# Unequal intervals in cyclic oxide removal

**Student:** The cyclic removal formula has an abrasive particle arrive once every $T$, like a clock. I want to drop that assumption. Where does the derivation use it?

**Lecturer:** Start from the premises. A flat patch of metal carries an oxide of thickness $h$, which grows as

$$\frac{dh}{dt}=k\,e^{-h/h_0}.$$

Here $k$ is the growth rate on bare metal, and $h_0$ is the thickness that slows growth by a factor $e$. Let $\phi$ be the volume of oxide formed per volume of metal consumed, and take all three as constant. Each abrasive event is instantaneous, strips all the oxide and leaves the metal beneath untouched. Nothing dissolves between events.

Separating variables with $h(0)=0$ gives $e^{h/h_0}=1+kt/h_0$. At a time $t$ after an event, therefore,

$$h(t)=h_0\ln\left(1+\frac{kt}{h_0}\right). \tag{1}$$

An interval of length $t$ costs the metal a thickness $h(t)/\phi$.

**Student:** Nothing so far requires equal intervals.

**Lecturer:** They enter when we add the cycles. Over $N$ intervals $t_1,\dots,t_N$, the metal lost divided by the time elapsed is

$$R_N=\frac{\sum_i h(t_i)}{\phi\sum_i t_i}. \tag{2}$$

Setting every $t_i=T$ gives the periodic result,

$$R_0=\frac{h_0}{\phi T}\ln(1+a),\qquad a=\frac{kT}{h_0}. \tag{3}$$

Now keep the other premises, but draw the $t_i$ independently from one distribution with mean $T$ and standard deviation $cT$. Angle brackets will denote averages over that distribution. Divide the numerator and denominator of (2) by $N$ and apply the law of large numbers to each. The long-time rate is

$$R=\frac{\langle h(t)\rangle}{\phi T}. \tag{4}$$

The clock assumption amounts to replacing $\langle h(t)\rangle$ by $h(\langle t\rangle)$.

**Student:** I would have averaged the rates of the individual cycles, $h(t)/(\phi t)$. Why is that wrong?

**Lecturer:** A rate averaged over time must weight each cycle by its duration, which means by $t/T$. Multiply your single-cycle rate by that weight, and $t$ cancels. The average is then (4).

**Student:** Then I doubt that there is any correction. The mean interval is unchanged, so the long intervals should make up for the short ones.

**Lecturer:** They make up the time, but they do not make up the oxide. Differentiating (1) twice gives

$$\frac{d^2h}{dt^2}=-\frac{k^2/h_0}{(1+kt/h_0)^2}<0.$$

The time added to a long interval is spent growing oxide slowly, under a thick film. The time taken from a short interval would have been spent growing it faster. For this concave function, Jensen's inequality gives $\langle h(t)\rangle\le h(T)$, and hence $R\le R_0$. Among all interval distributions with the same mean, the clock removes metal fastest.

**Student:** That fixes the sign. What about the size?

**Lecturer:** Write $t=T(1+u)$, so that $\langle u\rangle=0$ and $\langle u^2\rangle=c^2$, and define $s=a/(1+a)$. The logarithm in (1) then splits:

$$\frac{h(t)}{h_0}=\ln(1+a)+\ln(1+su).$$

For the second term use the identity

$$\ln(1+v)=v-\frac{v^2}{2}+\int_0^v\frac{w^2}{1+w}\,dw$$

with $v=su$. The linear term averages to zero, which is the cancellation you expected. The quadratic term survives:

$$\frac{\langle h\rangle}{h_0}=\ln(1+a)-\frac{s^2c^2}{2}+\rho, \tag{5}$$

where $\rho$ is the average of the integral. Intervals cannot be negative, so $u\ge-1$, and $1+w\ge 1-s=1/(1+a)$ throughout the integration. It follows that

$$|\rho|\le\frac{(1+a)s^3}{3}\langle|u|^3\rangle.$$

Suppose the distribution narrows at fixed $a$, with $\langle|u|^3\rangle$ of order $c^3$. Then the $c^2$ term is the first correction, and dividing (5) by $\ln(1+a)$ gives

$$\frac{R-R_0}{R_0}=-g(a)\,c^2+O(c^3),\qquad g(a)=\frac{a^2}{2(1+a)^2\ln(1+a)}. \tag{6}$$

At this order the variance is all we need to know about the scatter.

**Student:** How much is that for cobalt oxide on cobalt in an alkaline slurry?

**Lecturer:** Represent that system by a model with assumed parameters: $k$ = 50 nm/s, $h_0$ = 0.5 nm, $\phi$ = 2, $T$ = 0.1 s and a relative scatter $c$ = 0.5. The numbers that follow belong to this model and are not measured properties of cobalt.

We get $a$ = 10. A periodic event strips 1.20 nm of oxide, and (3) gives $R_0$ = 5.99 nm/s. The coefficient is $g$ = 0.172, so the first correction lowers the rate by 4.31%, to 5.74 nm/s.

**Student:** But you chose those parameters. With another $k$ or $T$, couldn't the coefficient be huge?

**Lecturer:** No. The ratio $\phi$ has cancelled from (6), and $k$, $T$ and $h_0$ enter through $a$. For small $a$, growth within a cycle is nearly linear and $g\simeq a/2$. For large $a$, $g\simeq1/(2\ln a)$. So $g$ vanishes at both ends. In between,

$$\frac{d\ln g}{da}=\frac{2\ln(1+a)-a}{a(1+a)\ln(1+a)}.$$

The numerator is concave, rises from zero at $a=0$ and eventually turns negative, so it has a single positive root, $a_*$ = 2.51. Substituting $\ln(1+a_*)=a_*/2$ gives the maximum of $g$ as $a_*/(1+a_*)^2$, which is 0.204. At our assumed scatter, the $c^2$ term cannot exceed 5.09% of the rate, whatever the growth parameters.

**Student:** You also chose the scatter. If events arrive independently at a constant mean rate, the intervals are exponentially distributed and $c=1$. Then your expansion has no small parameter.

**Lecturer:** Then we evaluate (4) without expanding. Put $x=t/T$ and assume the gamma density

$$p_n(x)=\frac{n^n x^{n-1}e^{-nx}}{\Gamma(n)},$$

which has mean 1 and variance $c^2=1/n$. It becomes the clock as $n\to\infty$ and is your exponential distribution at $n=1$. The rate is

$$R=\frac{h_0}{\phi T}M,\qquad M=\int_0^\infty p_n(x)\ln(1+ax)\,dx. \tag{7}$$

For $n=1$, integration by parts gives

$$M=\int_0^\infty\frac{e^{-x}}{x+1/a}\,dx=e^{1/a}E_1(1/a), \tag{8}$$

where $E_1(z)=\int_z^\infty e^{-y}\,dy/y$. For the other rows below I integrate (7) numerically, keeping the model's $a$ and adding a narrower assumed scatter for comparison.

| $c$ | $n$ | Loss of rate from (6), % | Loss of rate from (7), % | $R$ from (7), nm/s |
|---|---|---|---|---|
| 0.25 | 16 | 1.08 | 1.08 | 5.93 |
| 0.5 | 4 | 4.31 | 4.30 | 5.74 |
| 1 | 1 | 17.2 | 16.0 | 5.04 |

In all three rows the full loss differs from the first correction by less than a tenth of that correction.

**Student:** So I can use (6) at $c=1$ after all?

**Lecturer:** That agreement was calculated for one value of $a$. At $a=1$, equation (8) gives a loss that is 0.774 times the first correction, so the agreement within a tenth is gone. For independent arrivals, use (8).

The plot below shows the loss of rate against $a$, from the first correction (6) and from the full average over gamma-distributed intervals, at $c$ = 0.5 and at $c=1$. At the narrower scatter the two curves stay close, and the first correction peaks at 5.09% at $a_*$. At $c=1$ it overestimates the loss at small $a$ and underestimates it at large $a$, and our model's $a$ = 10 happens to lie not far below the crossing.

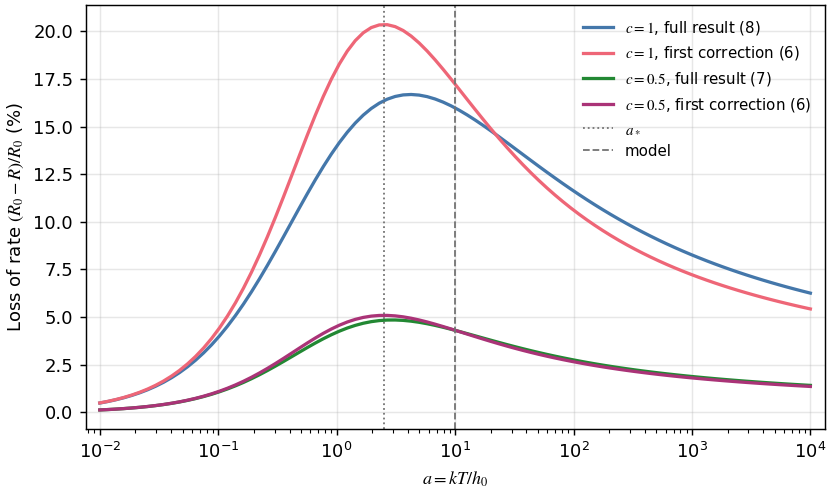

**Student:** Couldn't I keep the periodic formula and absorb the difference into $k$?

**Lecturer:** At one value of $T$ you can, but the fitted constant is then no longer the growth rate on bare metal. Suppose $h_0$, $\phi$ and $T$ are known. Equating (3), with $k_{\rm fit}$ in place of $k$, to the rate in (7) gives

$$\frac{k_{\rm fit}}{k}=\frac{e^{M}-1}{a}.$$

By (5), $e^M\simeq(1+a)(1-s^2c^2/2)$ to order $c^2$, so

$$\frac{k_{\rm fit}}{k}\simeq1-\frac{sc^2}{2}.$$

Because $s$ depends on $T$, the fitted constant changes with the mean interval even though the growth law is fixed.

With the full $M$ for our model at $c$ = 0.5, a rate lower by 4.30% makes the fitted $k$ too low by 10.8%. For independent arrivals, a rate lower by 16.0% makes it too low by 35.0%. In both cases the clock assumption causes more than twice as large a relative error in the inferred growth constant as the relative loss it overlooks in the removal rate.